Finding a Preston coefficient from vibration alone

A model fused-silica plate is pressed against a polishing pad with slurry. The pad has no steady motion: the plate vibrates parallel to its own surface at 20 kHz, and that is the whole relative motion. From the depth of silica removed at several amplitudes you will infer two unknowns, the Preston coefficient k and a removal rate r₀ that does not depend on sliding.

The premises

The local removal rate is r₀ + k p |v|, where p is the pressure and v the relative velocity. Pressure, k and r₀ stay constant during a run and from run to run. The pad does not follow the vibration, so v is the full plate velocity. Amplitude a means zero to peak: the displacement is a sin ωt, with ω = 2πf.

The data

These readings were made for the exercise and rounded to whole nanometres. Each run lasts 60 s at p = 20 kPa.

a = 2 µm: depth h = 28 nm
a = 4 µm: depth h = 47 nm
a = 6 µm: depth h = 70 nm
a = 8 µm: depth h = 92 nm
a = 10 µm: depth h = 110 nm

The depth errors are independent, with zero mean and standard error σ = 1.5 nm, rounding included. The pressure has a standard error of 0.4 kPa, common to all runs. The amplitude gauge has a common scale error: the true amplitude is g a, with g = 1 and a standard error of 3 %. These two errors are independent of each other and of the depth errors. Frequency and duration are taken as exact.

Step 1. From velocity to mean speed

Begin with a steady speed V ≥ 0 along the vibration direction, and set V to zero afterwards. With u = aω and θ = ωt, the velocity is V + u cos θ.

Stop and predict: if u ≤ V, does vibration raise the mean speed?

It does not. The velocity never changes sign, and the cosine averages to zero, so the mean speed is V.

If u > V, the velocity is negative between θ₀ = π/2 + α and π, where α = arcsin(V/u). By symmetry, half a cycle suffices:

⟨|v|⟩ = (1/π) [∫ from 0 to θ₀ of (V + u cos θ) dθ − ∫ from θ₀ to π of (V + u cos θ) dθ]
= (1/π) [2Vθ₀ + 2u sin θ₀ − πV]
= (2/π) [V arcsin(V/u) + √(u² − V²)].

For V > 0, the gain in the sliding part of the rate is G = ⟨|v|⟩/V. It equals 1 for u ≤ V and exceeds 1 for u > V.

Stop and predict: what happens to G and to the rate when V = 0?

The ratio G has no value, because its denominator is zero. The mean speed is still finite:

⟨|v|⟩ = 2u/π = 4 f a.

The last form has a direct reading: in each cycle the plate travels a path 4a.

Step 2. A straight line in amplitude

Each run contains a whole number of cycles, so its depth is t times the mean rate:

h = h₀ + B a, with h₀ = r₀ t and B = 4 g f p k t.

Stop and predict: which unknown does the slope give, and which the intercept?

The slope gives k = B/(4 g f p t), and the intercept gives r₀ = h₀/t.

Step 3. Fit the line

Let ā and h̄ be the means of the n = 5 readings, and let S = Σ(aᵢ − ā)². Minimising Σ(hᵢ − h₀ − B aᵢ)² gives

B = Σ(aᵢ − ā)(hᵢ − h̄)/S, h₀ = h̄ − B ā.

Here ā = 6.0 µm, h̄ = 69.4 nm and S = 40.0 µm². Hence

B = 10.45 nm/µm,
h₀ = 6.70 nm.

With g = 1, the unknowns are

k = 1.09 × 10⁻¹³ Pa⁻¹,
r₀ = 0.112 nm/s.

Does the line fit? The sum of squared residuals divided by σ² is 3.16. Its expected value is n − 2 = 3 if the model holds. For Gaussian errors its standard deviation is √6, and the result lies within that distance of 3.

Step 4. Carry the depth errors through

Both estimates are linear in the readings:

B = Σ bᵢ hᵢ, with bᵢ = (aᵢ − ā)/S,
h₀ = Σ cᵢ hᵢ, with cᵢ = 1/n − ā bᵢ.

Independent errors add as squares, so σ_B² = σ² Σbᵢ² and σ_h₀² = σ² Σcᵢ². Since Σbᵢ = 0 and Σbᵢ² = 1/S,

σ_B = σ/√S = 0.24 nm/µm,
σ_h₀ = σ √(1/n + ā²/S) = 1.6 nm.

Stop and predict: do the pressure and gauge errors affect both unknowns?

They affect k alone. Both enter through the product g p in the slope, while r₀ = h₀/t contains neither. For small errors, differentiate ln k = ln B − ln g − ln p − ln(4ft):

δk/k = δB/B − δg/g − δp/p.

The three errors are independent, so

(σ_k/k)² = (σ_B/B)² + (σ_g/g)² + (σ_p/p)².

The relative contributions are 2.3 % from the slope, 3 % from the gauge and 2.0 % from the pressure. Together they give 4.3 %. The inferred values are therefore

k = 1.09 × 10⁻¹³ Pa⁻¹, standard error 4.6 × 10⁻¹⁵ Pa⁻¹,
r₀ = 0.112 nm/s, standard error 0.026 nm/s.

Stop and predict: would more runs with the same gauges reduce the error of k to zero?

They would not. Even with σ_B = 0, the common errors leave 3.6 %. The gauge makes the largest of the three contributions.

Step 5. Test two temptations

First, suppose you had left out r₀ and forced the line through the origin. Least squares then gives B′ = Σaᵢhᵢ/Σaᵢ².

Stop and predict: is B′ too large or too small?

The fit with an intercept satisfies Σaᵢhᵢ = h₀ Σaᵢ + B Σaᵢ². Dividing by Σaᵢ² gives

B′ = B + h₀ Σaᵢ/Σaᵢ².

A positive h₀ raises the slope. Here k would come out 8.7 % higher, a shift larger than its standard error.

Amplitude a runs along the horizontal axis, and the removed depth h is plotted against it for the five readings and both fitted lines, with f = 20 kHz, p = 20 kPa and t = 60 s held fixed. The line forced through the origin is steeper: it passes well below the reading at a = 2 µm and above the one at a = 10 µm, while the line with an intercept stays close to both.

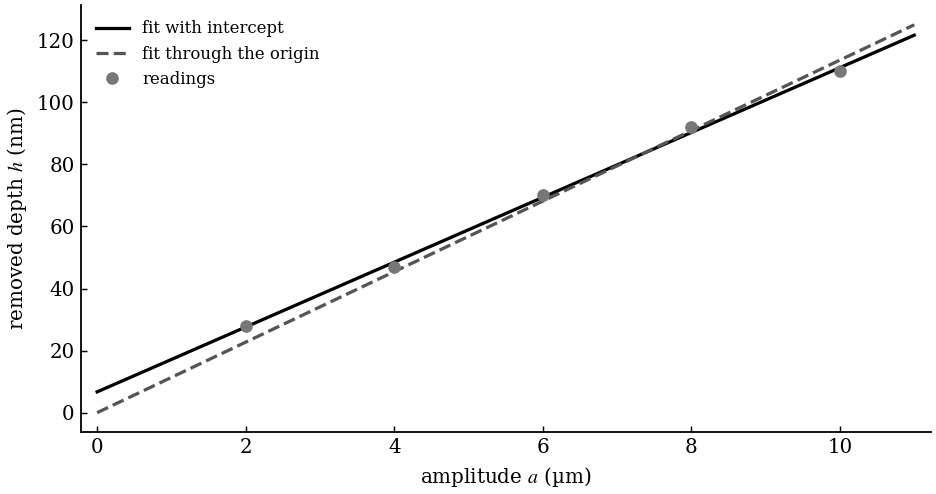

Second, suppose the pad in fact creeps at V = 0.01 m/s along the vibration direction. For V much smaller than u, the formula of Step 1 expands to

⟨|v|⟩ ≈ (2/π) [u + V²/(2u)].

The first-order term in V is absent, because the creep adds to the speed in one half of the cycle and subtracts from it in the other. The extra depth is k p t V²/(πu), which is largest at the smallest amplitude. There it is 0.017 nm, below the standard error σ of one reading.